# How do the $|\kappa|=2$ channels of Bi$^{82+}$ respond when one condition is changed?

**Question.** I describe the electron of Bi$^{82+}$ by the Dirac equation with a fixed point nucleus, $Z=$ 83. In the $|\kappa|=2$ channels I never have to choose a boundary condition at $r=0$. Now I change one thing at a time:

- (a) lower the nuclear charge to 82, which gives Pb$^{81+}$;
- (b) go from $\kappa=-2$ to $\kappa=-1$;
- (c) double the particle's mass;
- (d) multiply the Coulomb potential by an assumed model factor $s=$ 3.25;
- (e) keep the potential of (d), but exchange the boundary behaviour $r^{+\gamma}$ for $r^{-\gamma}$.

Does the operator stay essentially self-adjoint, and which way and how far does the nodeless level move?

---

**Answer.** Changes (a) to (c) leave the operator essentially self-adjoint, while (d) does not. The level becomes less bound in (a) and more bound in all the other cases. Two formulas give both the signs and the sizes.

## The exponent decides about self-adjointness

Write $\nu=Z\alpha$, $k=|\kappa|$ and $V=-\nu\hbar c/r$. Let $m$ be the particle's mass and let $E$ include the rest energy. With radial functions normalised by $\int_0^\infty(G^2+F^2)\,dr=1$, the equations are

$$G'=-\frac{\kappa}{r}G+\left(\frac{E+mc^2}{\hbar c}+\frac{\nu}{r}\right)F,$$

$$F'=\frac{\kappa}{r}F+\left(\frac{mc^2-E}{\hbar c}-\frac{\nu}{r}\right)G.$$

Here $\kappa=-2$ is $p_{3/2}$ and $\kappa=+2$ is $d_{3/2}$. Near the origin the $1/r$ terms give $ru'=Mu$ for $u=(G,F)^T$, with

$$M=\begin{pmatrix}-\kappa&\nu\\-\nu&\kappa\end{pmatrix},\qquad M^2=(\kappa^2-\nu^2)\,I.$$

For $\nu<k$ the solutions therefore start as $r^{\pm\gamma}$, with $\gamma=\sqrt{k^2-\nu^2}$.

The solution $r^{-\gamma}$ is square integrable at the origin if and only if $2\gamma<1$; at $\gamma=1/2$ the integral diverges logarithmically. By Weyl's alternative, $r=0$ is thus limit point for $\gamma\ge1/2$ and limit circle for $0<\gamma<1/2$.

Infinity is limit point in either case. For two independent solutions at the same real $E$, $G_1F_2-F_1G_2$ is a nonzero constant. If both solutions were square integrable at infinity, this constant would be integrable there, which is a contradiction.

The radial operator, defined first on smooth functions supported away from $0$ and $\infty$, is therefore essentially self-adjoint exactly when

$$\gamma\ge\tfrac12\quad\Longleftrightarrow\quad \nu\le\sqrt{k^2-\tfrac14}.$$

The limit is $\sqrt3/2$ for $k=1$ and $\sqrt{15}/2$ for $k=2$.

For $0<\gamma<1/2$ a boundary condition is needed. Variation of constants shows that functions in the maximal domain behave as $a\,v_+r^\gamma+b\,v_-r^{-\gamma}+O(r^{1/2})$, where $Mv_\pm=\pm\gamma v_\pm$. Finite $\langle1/r\rangle$ forces $b=0$. This is the distinguished extension, and its bound states follow Sommerfeld's formula with $+\gamma$.

## The level that responds

Insert $G=r^\gamma e^{-\lambda r}$ and $F=fG$. The $1/r$ terms give $f=(\gamma+\kappa)/\nu$. The remaining terms give

$$-\lambda=\frac{E+mc^2}{\hbar c}f,\qquad -\lambda f=\frac{mc^2-E}{\hbar c}.$$

A decaying solution with $|E|<mc^2$ needs $f<0$, hence $\kappa=-k$. Eliminating $f$ yields

$$E=mc^2\frac{\gamma}{k},\qquad \lambda=\frac{mc}{\hbar}\frac{\nu}{k}.$$

For $\kappa=-2$ this is $2p_{3/2}$, and for $\kappa=-1$ it is $1s_{1/2}$. The $d_{3/2}$ channel has the same $\gamma$ and the same self-adjointness verdict, but no such nodeless level.

Measure binding by $B=mc^2-E$. With $x=\nu/k$,

$$\frac{B}{mc^2}=1-\sqrt{1-x^2}=\frac{x^2}{1+\sqrt{1-x^2}}.$$

## Prediction by reasoning

**(a) Lower charge.** $\nu$ falls, so $\gamma$ rises and the channel moves further into the limit-point region. $B$ falls. The slope is

$$\frac{dB}{d\nu}=mc^2\frac{\nu}{k\gamma}=\hbar c\left\langle\frac1r\right\rangle.$$

It increases with $\nu$, so the slope taken at bismuth overestimates the fall.

**(b) Smaller $|\kappa|$.** $\gamma$ falls, but $\nu$ is still below $\sqrt3/2$, so no boundary condition appears. The ratio $x$ doubles. The numerator of $B/mc^2$ grows fourfold and its denominator shrinks, so $B$ grows by more than a factor of 4.

**(c) Larger mass.** $\gamma$ does not contain $m$. The self-adjointness verdict stays the same, and $B$ doubles.

**(d) Stronger potential.** $x$ grows by the factor $s$, so $B$ grows by more than $s^2$. The verdict changes once $s$ exceeds $\sqrt{15}/(2Z\alpha)=$ 3.197. The assumed $s$ lies above this, so finite $\langle1/r\rangle$ must now select the extension. This statement concerns the $k=2$ channel alone: here $\nu>1$, and the exponents for $k=1$ are imaginary.

**(e) Other boundary behaviour.** For $\gamma<1/2$, the condition $a=0$ also defines a self-adjoint operator. The algebra above holds with $\gamma\to-\gamma$, while $\lambda$ stays positive. The level moves from $+mc^2\gamma/k$ to $-mc^2\gamma/k$. Binding rises by $2mc^2\gamma/k$, which for $k=2$ is less than $mc^2/2$. In unmodified Bi$^{82+}$ this exchange is impossible, because $r^{-\gamma}$ is not normalisable there.

The two bindings approach each other as the potential is strengthened: $B$ rises towards $mc^2$ for $r^{+\gamma}$ and falls towards it for $r^{-\gamma}$. Both curves are for $Z=$ 83, $\kappa=-2$ and the electron's mass, over a range of $s$ in which either boundary behaviour is allowed. At the assumed $s=$ 3.25, marked by the vertical line, the exchange in (e) is the step from the lower curve to the upper one.

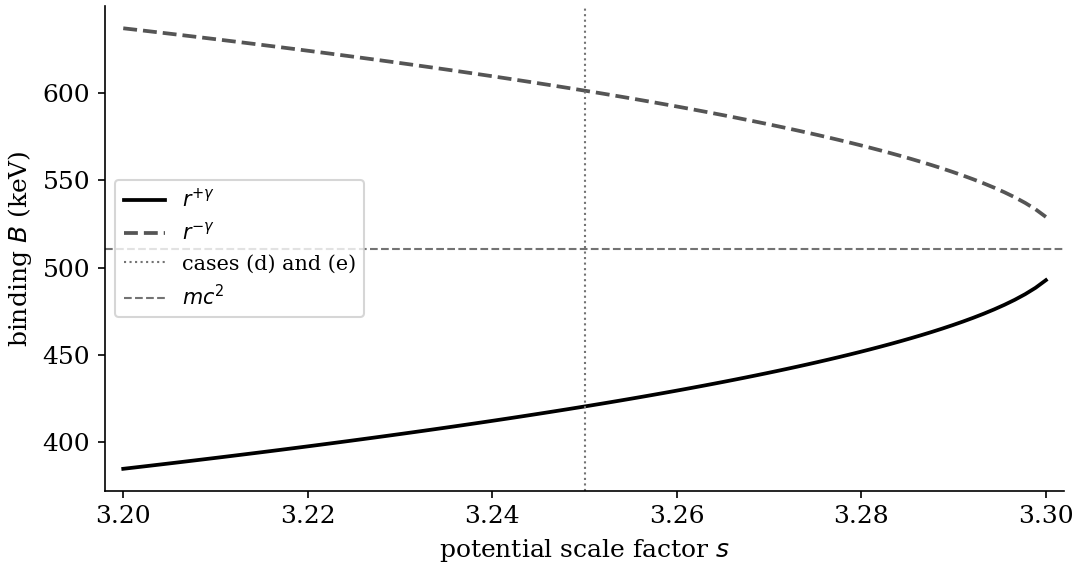

## Prediction by calculation

| Case | $\nu$ | $\gamma$ | Origin | $B$ (keV) |
|---|---:|---:|---|---:|
| Bi$^{82+}$, $\kappa=-2$ | 0.6057 | 1.9061 | limit point | 24.00 |
| (a) Pb$^{81+}$ | 0.5984 | 1.9084 | limit point | 23.41 |
| (b) $\kappa=-1$ | 0.6057 | 0.7957 | limit point | 104.4 |
| (c) doubled mass | 0.6057 | 1.9061 | limit point | 47.99 |
| (d) scaled potential, $r^{+\gamma}$ | 1.968 | 0.3538 | limit circle | 420.6 |
| (e) scaled potential, $r^{-\gamma}$ | 1.968 | 0.3538 | limit circle | 601.4 |

The sizes bear out the reasoning:

- In (a), binding falls by 0.589 keV. The slope at bismuth predicts a fall of 0.592 keV, which is larger, as expected.
- In (b), binding grows by a factor of 4.35, above 4.
- In (d), it grows by a factor of 17.5, above $s^2=$ 10.6.
- In (e), the boundary condition alone adds 181 keV to the binding of (d). The potential and the mass are the same in both rows.

Energy and self-adjointness therefore respond differently. $B$ varies continuously with $\nu$ along the $r^{+\gamma}$ branch, even through $\gamma=1/2$. What changes at that point is whether the differential expression alone fixes this branch or a boundary condition must select it.